# Lifetime discrepancy between 1/T and linear-T extrapolation

## Statement

Let $t(T)$ be the retention time of a memory cell at absolute temperature $T$, that is, the time after which charge loss has moved the threshold voltage by a fixed amount. Two laws are used to carry a bake result from the bake temperature $T_b$ to the use temperature $T$:

- the Arrhenius law, in which $\ln t_{\rm Arr}$ is linear in $1/T$, with a constant activation energy $E_a>0$;
- the linear-T law, in which $\ln t_{\rm lin}$ is linear in $T$.

If the two laws agree at $T_b$ in the value of $\ln t$ and in its slope $d\ln t/dT$, then for every $T>0$

$$
D(T)\equiv\ln\frac{t_{\rm Arr}(T)}{t_{\rm lin}(T)}=\frac{E_a\,(T_b-T)^2}{k\,T\,T_b^2}.
$$

Here $k$ is the Boltzmann constant and $\ln$ the natural logarithm. The right side is positive for $T\neq T_b$, so the linear-T law predicts the shorter lifetime on both sides of the bake temperature.

## Values for a defect-driven loss

Take a model cell that loses charge through defects in its oxide with $E_a=$ 0.6 eV, baked at 125 °C and used at 25 °C. Adding 273.15 K gives $T_b=$ 398.15 K and $T=$ 298.15 K. The statement then yields

$$
D=1.47,\qquad \frac{t_{\rm Arr}}{t_{\rm lin}}=e^{D}=4.36.
$$

The same bake gives these discrepancies at other temperatures:

| Temperature (°C) | $D$ | $t_{\rm Arr}/t_{\rm lin}$ |
|---:|---:|---:|
| 25 | 1.47 | 4.36 |
| 55 | 0.656 | 1.93 |
| 85 | 0.196 | 1.22 |
| 150 | 0.0649 | 1.07 |

The last row lies above the bake temperature, and its $D$ is positive as well.

The choice of law can decide whether a cell passes. Assume a bake lifetime of 1000 h and a required use lifetime of 10 years, each year counted as 8760 h. The Arrhenius law predicts 40.3 years and the linear-T law 9.23 years. The model cell meets the requirement under the first law and misses it under the second.

The use temperature $T$ runs along the horizontal axis of the plot, which shows the lifetimes predicted by both laws for fixed $E_a=$ 0.6 eV and a bake lifetime of 1000 h at 125 °C. The two curves touch at the bake temperature, and the linear-T law lies lower on both sides of it. On cooling, the Arrhenius curve reaches the required 10 years at a higher temperature than the linear-T line does.

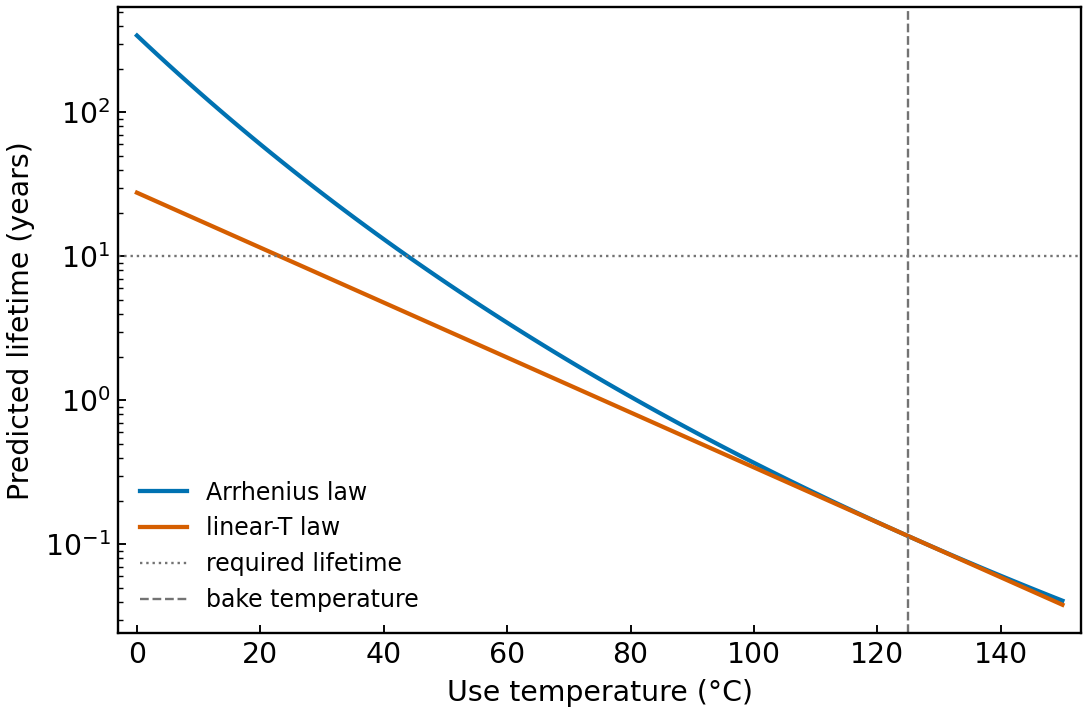

Read the other way, the requirement fixes the bake lifetime that the cell must show. It is 248 h under the Arrhenius law and 1080 h under the linear-T law. These two times differ by the same factor $e^{D}$, because each predicted use lifetime is proportional to the bake lifetime.

## First derivation: matching the constants

This route writes both laws with their constants, fixes the constants at $T_b$, and subtracts.

**The two laws.** With a constant time $t_0$,

$$
\ln\frac{t_{\rm Arr}}{t_0}=\frac{E_a}{kT},\qquad
\ln\frac{t_{\rm lin}}{t_0}=a-bT .
$$

The same $t_0$ may stand in both, since a different reference time in the second law would merely change $a$.

**Equal slopes.** Differentiation with respect to $T$ gives $-E_a/(kT^2)$ for the first law and $-b$ for the second. Equality at $T_b$ requires

$$
b=\frac{E_a}{kT_b^2}.
$$

**Equal values.** At $T_b$ the condition $a-bT_b=E_a/(kT_b)$ gives

$$
a=\frac{E_a}{kT_b}+bT_b=\frac{2E_a}{kT_b}.
$$

**Subtraction.** With both constants inserted,

$$
D(T)=\frac{E_a}{k}\left(\frac1T-\frac{2}{T_b}+\frac{T}{T_b^2}\right)
=\frac{E_a}{k}\,\frac{T_b^2-2TT_b+T^2}{T\,T_b^2}.
$$

The numerator is $(T_b-T)^2$, which proves the statement. $\blacksquare$

**Share of the acceleration.** Let $t_b$ be the common lifetime at $T_b$. The constants found above give

$$
\ln\frac{t_{\rm Arr}(T)}{t_b}=\frac{E_a(T_b-T)}{k\,T\,T_b},\qquad
\ln\frac{t_{\rm lin}(T)}{t_b}=\frac{E_a(T_b-T)}{k\,T_b^2}.
$$

For $T\neq T_b$ the second logarithm is the fraction $T/T_b$ of the first. In the model cell this fraction is 0.749. The lifetime grows from bake to use by a factor of 353 under the Arrhenius law and by a factor of 80.8 under the linear-T law.

**Behaviour towards zero temperature.** As $T\to0$, the linear-T law tends to the finite lifetime $t_0e^{a}=t_0\exp[2E_a/(kT_b)]$, whereas the Arrhenius lifetime grows without bound. The discrepancy $D$ therefore diverges, in agreement with the factor $1/T$ in the statement.

## Second derivation: integrating the apparent activation energy

This route compares how steeply the two laws rise at each temperature and adds up the differences. It needs neither $t_0$ nor $a$.

**Apparent activation energy.** Put $\beta=1/(kT)$ and $\beta_b=1/(kT_b)$. For any differentiable lifetime law define

$$
E_{\rm app}(\beta)=\frac{d\ln t}{d\beta}.
$$

For the Arrhenius law $E_{\rm app}=E_a$ at every temperature.

**The linear-T law.** Let its slope be $d\ln t_{\rm lin}/dT=-b$. From $T=1/(k\beta)$ follows $dT/d\beta=-1/(k\beta^2)=-kT^2$, and the chain rule gives

$$
E_{\rm lin}=(-b)(-kT^2)=b\,kT^2 .
$$

Equal slopes in $T$ at $T_b$ mean equal slopes in $\beta$ there, because both are multiplied by the same $dT/d\beta$. Hence $b\,kT_b^2=E_a$, and

$$
E_{\rm lin}=E_a\left(\frac{T}{T_b}\right)^2=E_a\,\frac{\beta_b^2}{\beta^2}.
$$

The linear-T law thus acts as a process whose activation energy falls on cooling. In the model cell it falls from 0.6 eV at the bake to 0.336 eV at use.

**Integration.** The values agree at $\beta_b$, so $D(\beta_b)=0$. The difference of the two apparent energies is $dD/d\beta$, and therefore

$$
D=\int_{\beta_b}^{\beta}E_a\left(1-\frac{\beta_b^2}{\beta'^2}\right)d\beta'
=E_a\left[\beta'+\frac{\beta_b^2}{\beta'}\right]_{\beta_b}^{\beta}.
$$

The bracket equals $\beta+\beta_b^2/\beta-2\beta_b$, so that

$$
D=\frac{E_a(\beta-\beta_b)^2}{\beta}.
$$

**Return to temperatures.** Since $\beta-\beta_b=(T_b-T)/(k\,T\,T_b)$ and $1/\beta=kT$,

$$
D=E_a\,\frac{(T_b-T)^2}{k^2T^2T_b^2}\,kT=\frac{E_a(T_b-T)^2}{k\,T\,T_b^2},
$$

which is the statement again. $\blacksquare$

**The sign, without evaluating the integral.** On the cold side, $\beta'>\beta_b$, the integrand is positive and the integral runs upward. On the hot side, $\beta'<\beta_b$, the integrand is negative and the integral runs downward. Both cases give $D>0$.

## What each route assumes

**Common premises.** Both routes take $T$ and $T_b$ as absolute temperatures, use one failure criterion at both, and require agreement of value and slope at $T_b$.

**First route.** It uses the Arrhenius law near $T_b$, where the slope is taken, and at $T$, with the same $t_0$ and $E_a$ in both places. It makes no use of the lifetime at temperatures in between.

**Second route.** It uses the apparent activation energy at every temperature between $T$ and $T_b$ and takes it to be constant there. Since $d\ln t/d\beta=E_a$ integrates to $\ln t=E_a\beta+\text{const}$, this makes the prefactor constant on that path too; its value is not needed.

**How the premises are related.** Suppose that the cell has the apparent activation energy $E_a+\varepsilon(\beta)$, with $\varepsilon$ continuous and $\varepsilon(\beta_b)=0$. The linear-T law matched at $T_b$ is unchanged, and the integration of the second route gives

$$
\ln\frac{t(T)}{t_{\rm lin}(T)}=D(T)+\int_{\beta_b}^{\beta}\varepsilon(\beta')\,d\beta'.
$$

The second route sets $\varepsilon=0$ along the whole path. The first route needs the Arrhenius value at the end point, which is the weaker condition that the integral of $\varepsilon$ vanishes.

If $|\varepsilon|\le\delta$ on the path, the added term has magnitude at most $\delta\,|\beta-\beta_b|$. For an assumed $\delta=$ 0.05 eV this bound is 0.489 in the model cell. It is smaller than $D$, so the linear-T law still gives the shorter lifetime. The ratio $t/t_{\rm lin}$ then lies between 2.68 and 7.11.

**Slope taken from two bakes.** Both routes use the tangent at $T_b$. Suppose instead that the linear-T law is drawn through the Arrhenius lifetimes at two different bake temperatures $T_b$ and $T_2$. The straight line in $T$ that equals $1/T$ at both is $(T_b+T_2-T)/(T_bT_2)$, as insertion of $T=T_b$ and $T=T_2$ shows. Subtracting it from $1/T$ and multiplying by $E_a/k$ gives

$$
D_2(T)=\frac{E_a}{k}\left(\frac1T-\frac{T_b+T_2-T}{T_bT_2}\right)
=\frac{E_a\,(T_b-T)(T_2-T)}{k\,T\,T_b\,T_2}.
$$

For $T_2\to T_b$ this becomes the tangent result. Between the two bake temperatures $D_2$ is negative, so there the linear-T law gives the longer lifetime; outside them it gives the shorter one. With a second bake of the model cell at 150 °C, the discrepancy at 25 °C is $D_2=$ 1.73, a lifetime ratio of 5.66. This is larger than the tangent value, because the line through the two bakes is less steep than the tangent at the cooler one.